\section*{Isolated silanols left by irreversible neighbour condensation}

\textbf{Lecturer.} Take an endless row of sites, each bearing one silanol at $t=0$. Two adjacent silanols can condense:
\begin{equation}
\mathrm{Si{-}OH} + \mathrm{HO{-}Si} \;\longrightarrow\; \mathrm{Si{-}O{-}Si} + \mathrm{H_2O}.
\end{equation}
Every adjacent pair of silanols does so at the same rate $k$. The step is irreversible, no group moves, and a silanol condenses at most once. A site is \emph{intact} while it still bears its silanol. An intact silanol is \emph{isolated} when both neighbouring sites have condensed. All fractions refer to the initial number of silanols, and $\theta(t)$ is the intact fraction.

\textbf{Student.} Each silanol has two neighbours. Why not write $d\theta/dt=-2k\theta^2$ and be done? That gives $\theta=1/(1+2kt)$, and nothing survives.

\textbf{Lecturer.} Your equation assumes that an adjacent pair is intact with probability $\theta^2$. The rules of the row already determine that probability, so we have to derive it.

\subsection*{Problem 1: runs of intact sites}

Let $P_n(t)$ be the probability that $n$ given consecutive sites are all intact. Find $dP_n/dt$, and show that $P_n\le e^{-(n-1)kt}$.

\paragraph{Solution.}
\textbf{Lecturer.} Put an independent clock on each link between neighbouring sites, ringing at rate $k$. When it rings, the two sites condense if both are intact; otherwise nothing happens. Each intact pair then condenses at rate $k$, as required.

A run of $n$ intact sites has $n-1$ inner links. A ring on any of them destroys the run, which contributes $-(n-1)kP_n$.

\textbf{Student.} The run also has a link at each end. Why not count $n+1$ links and write $-(n+1)kP_n$?

\textbf{Lecturer.} Because a ring on an end link acts only if the site outside the run is intact too. Then $n+1$ consecutive sites are intact, which has probability $P_{n+1}$. The two ends together contribute $-2kP_{n+1}$:
\begin{equation}
\frac{dP_n}{dt}=-(n-1)k\,P_n-2k\,P_{n+1},\qquad P_n(0)=1.
\label{eq:hierarchy}
\end{equation}

For the bound, suppose all $n$ sites are intact at time $t$. Then no inner clock has rung, since its first ring would have found two intact sites and condensed them. Each clock is silent up to $t$ with probability $e^{-kt}$, and the $n-1$ clocks are independent. Hence
\begin{equation}
0\le P_n(t)\le e^{-(n-1)kt}.
\label{eq:bound}
\end{equation}

\subsection*{Problem 2: the intact fraction at any time}

Solve Eq.~(\ref{eq:hierarchy}) and find $\theta=P_1$.

\paragraph{Solution.}
\textbf{Student.} Here I object. The equation for $P_1$ needs $P_2$, that one needs $P_3$, and so on. Where do you cut the chain?

\textbf{Lecturer.} Nowhere. Remove the inner-link decay by defining
\begin{equation}
Q_n=e^{(n-1)kt}P_n,\qquad s=1-e^{-kt}.
\end{equation}
Differentiating $Q_n$ cancels the term with $n-1$ and leaves
\begin{equation}
\frac{dQ_n}{dt}=-2k\,e^{(n-1)kt}P_{n+1}=-2k\,e^{-kt}Q_{n+1}.
\end{equation}
Since $ds/dt=k\,e^{-kt}$, this becomes
\begin{equation}
\frac{dQ_n}{ds}=-2\,Q_{n+1},\qquad Q_n(s=0)=1.
\end{equation}
The $j$th derivative of $Q_n$ is therefore $(-2)^jQ_{n+j}$, and it equals $(-2)^j$ at $s=0$. Taylor's theorem gives
\begin{equation}
Q_n(s)=\sum_{j=0}^{m-1}\frac{(-2s)^j}{j!}+R_m,\qquad |R_m|\le\frac{(2s)^m}{m!}.
\end{equation}

\textbf{Student.} What entitles you to that bound on the remainder?

\textbf{Lecturer.} Equation~(\ref{eq:bound}), which says $0\le Q_n\le1$ for every $n$. The $m$th derivative thus has magnitude at most $2^m$. As $m\to\infty$ the remainder vanishes and the sum becomes $e^{-2s}$, so
\begin{equation}
P_n(t)=e^{-(n-1)kt}\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:runs}
\end{equation}
For $n=1$ this is the intact fraction:
\begin{equation}
\theta(t)=\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:theta}
\end{equation}

\textbf{Student.} And what went wrong with my second-order law?

\textbf{Lecturer.} Compare the pair probabilities. Equation~(\ref{eq:runs}) gives $P_2=e^{-kt}\theta$, so a given neighbour of an intact silanol is itself intact with probability $e^{-kt}$. Your law put $\theta$ in that place. The factor $e^{-kt}$ tends to zero while $\theta$ stays above $e^{-2}$: the survivors run out of partners.

\subsection*{Problem 3: the isolated fraction}

Find the fraction $f(t)$ of sites that bear an isolated silanol, and its limit at long times.

\paragraph{Solution.}
\textbf{Lecturer.} Start with the probability that the centre site is intact. Subtract the cases in which the left neighbour is intact, and likewise the right. The case with both intact has then been subtracted twice, so add it back once:
\begin{equation}
f=P_1-2P_2+P_3=\theta(t)\left(1-e^{-kt}\right)^2.
\label{eq:isolated}
\end{equation}
As $t\to\infty$ the factor in brackets tends to 1, and
\begin{equation}
f(\infty)=\theta(\infty)=e^{-2}=0.1353.
\label{eq:limit}
\end{equation}

\textbf{Student.} So $\theta$ and $f$ have the same limit. May I use either one at finite time?

\textbf{Lecturer.} No, they approach it from opposite sides. The intact fraction falls. The isolated fraction rises, because an isolated silanol has no partner and cannot be lost. A new one appears when a silanol with one condensed neighbour loses its other neighbour to the site beyond. That requires the pattern condensed, intact, intact, intact, whose probability is $P_3-P_4$. With its mirror image,
\begin{equation}
\frac{df}{dt}=2k\,(P_3-P_4)=2k\,e^{-2kt}\left(1-e^{-kt}\right)\theta .
\end{equation}
Differentiating Eq.~(\ref{eq:isolated}) gives the same expression, which is positive for $t>0$. Hence $f(t)<e^{-2}<\theta(t)$ at every finite $t>0$.

The approach to $e^{-2}$ from opposite sides can be seen by plotting $\theta$ and $f$ against $kt$, together with your second-order law $1/(1+2kt)$. The intact fraction falls towards the limit and the isolated fraction rises towards it, so the gap between them, the silanols that still have a partner, closes. Your law at first stays above $\theta$, then crosses it and drops below $e^{-2}$.

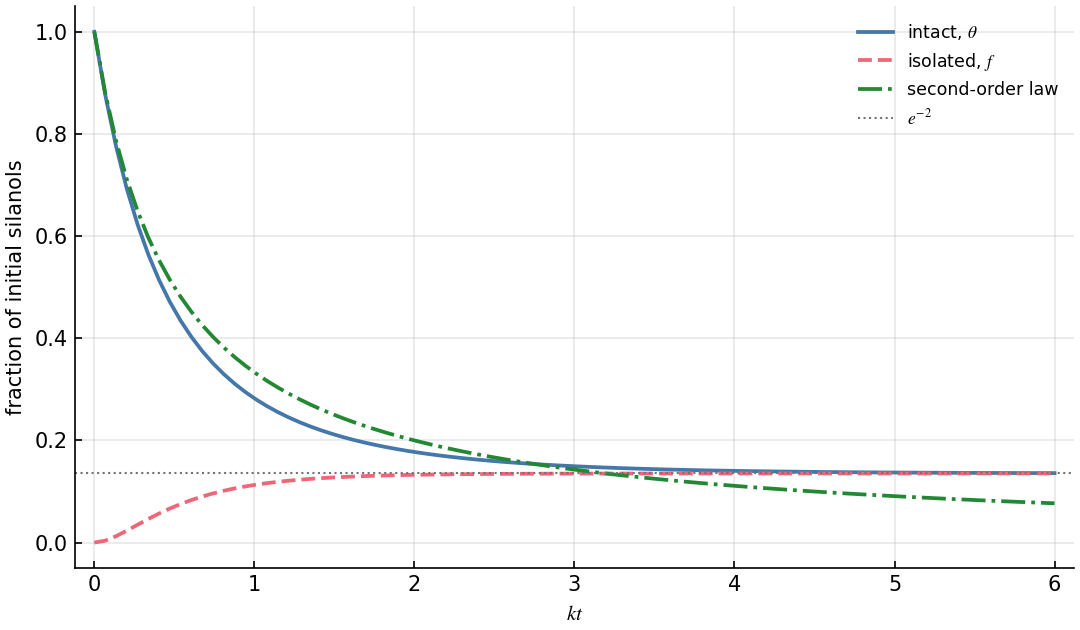

\subsection*{Problem 4: the same limit without kinetics}

Let $E_n$ be the expected number of survivors when a finite row of $n$ silanols has reacted until no adjacent pair remains. Find $E_n$ and the limit of $E_n/n$.

\paragraph{Solution.}
\textbf{Student.} Good, because I would trust $e^{-2}$ more if it came out of plain counting.

\textbf{Lecturer.} Then count. A row of $n\ge2$ has $n-1$ pairs, and equal rates make each of them equally likely to condense first. That event leaves two separate rows, of $i$ and $n-2-i$ silanols, with $i=0,\dots,n-2$. Averaging over $i$ gives
\begin{equation}
(n-1)E_n=2\sum_{i=0}^{n-2}E_i,\qquad E_0=0,\quad E_1=1.
\end{equation}
Define $G(x)=\sum_n E_nx^n$, which converges for $|x|<1$ because $E_n\le n$. Multiplying the recurrence by $x^n$ and summing yields
\begin{equation}
xG'-G=\frac{2x^2}{1-x}\,G .
\end{equation}
Division by $xG$ gives $G'/G=1/x-2+2/(1-x)$. Integrating, with $E_1=1$ fixing the constant,
\begin{equation}
G(x)=\frac{x\,e^{-2x}}{(1-x)^2},\qquad
E_n=\sum_{j=0}^{n-1}(n-j)\frac{(-2)^j}{j!}.
\label{eq:finite}
\end{equation}

\textbf{Student.} Let me test that on four silanols. If the middle pair goes first, both end groups survive. If an end pair goes first, the other pair follows and nobody survives. The average is $2/3$.

\textbf{Lecturer.} And Eq.~(\ref{eq:finite}) gives $4-6+4-4/3=2/3$. For the limit, divide by $n$:
\begin{equation}
\frac{E_n}{n}=\sum_{j=0}^{n-1}\frac{(-2)^j}{j!}-\frac1n\sum_{j=0}^{n-1}\frac{j\,(-2)^j}{j!}\;\longrightarrow\;e^{-2}.
\end{equation}
The first sum tends to $e^{-2}$. The second stays bounded, so its prefactor $1/n$ removes it. For a row of 20 silanols the surviving fraction is 0.1489, above the long-row limit of 0.1353.

\subsection*{Problem 5: a hydroxylated SiCN surface at $kt=2$}

Model the silanols on a hydroxylated SiCN surface as a long row obeying the rules above, initially with one silanol on every site. At $kt=2$, find the intact and isolated fractions, the water released, and the later fate of the silanols that still have a partner. Give expected silanol counts for a stretch of 1000 sites far from the ends.

\paragraph{Solution.}
\textbf{Student.} I have $e^{-kt}=e^{-2}=0.1353$. That is the final surviving fraction, so is the reaction already over?

\textbf{Lecturer.} No. The two numbers agree because $kt$ was set to 2. The first is the probability that a given neighbour of an intact silanol is still intact. The second is the value of $\theta$ at infinite time. Insert the first into Eq.~(\ref{eq:theta}):
\begin{equation}
\theta=\exp\left[-2\,(1-0.1353)\right]=0.1774.
\end{equation}
Equation~(\ref{eq:isolated}) then gives the isolated fraction:
\begin{equation}
f=0.1774\times(1-0.1353)^2=0.1326.
\end{equation}

\textbf{Student.} My second-order law would have given $\theta=0.2000$.

\textbf{Lecturer.} Which is too high for this row at this time, although the same law predicts zero at the end. Now the water. Each condensation consumes two silanols and releases one molecule, so the yield per initial silanol is
\begin{equation}
\frac{1-\theta}{2}=0.4113.
\end{equation}

\textbf{Student.} And the silanols that are intact but not isolated?

\textbf{Lecturer.} Their fraction is $\theta-f=0.0448$. In the end only $e^{-2}$ survives, so a fraction $\theta-e^{-2}=0.0421$ still condenses. The remaining $e^{-2}-f=0.0027$ lose their partners to other silanols and become isolated.

For the stretch of 1000 sites the expected counts are:

\begin{center}
\begin{tabular}{lrr}
 & at $kt=2$ & as $t\to\infty$\\
\hline
intact silanols & 177.4 & 135.3\\
isolated silanols & 132.6 & 135.3\\
intact with a partner & 44.8 & 0
\end{tabular}
\end{center}

\textbf{Student.} So waiting longer removes silanols, yet it never removes an isolated one.

\textbf{Lecturer.} Under these rules, yes. With irreversible condensation and immobile groups, the long row keeps the fraction $e^{-2}$ of its silanols, whatever the value of $k>0$. The rate constant sets only how soon that limit is approached.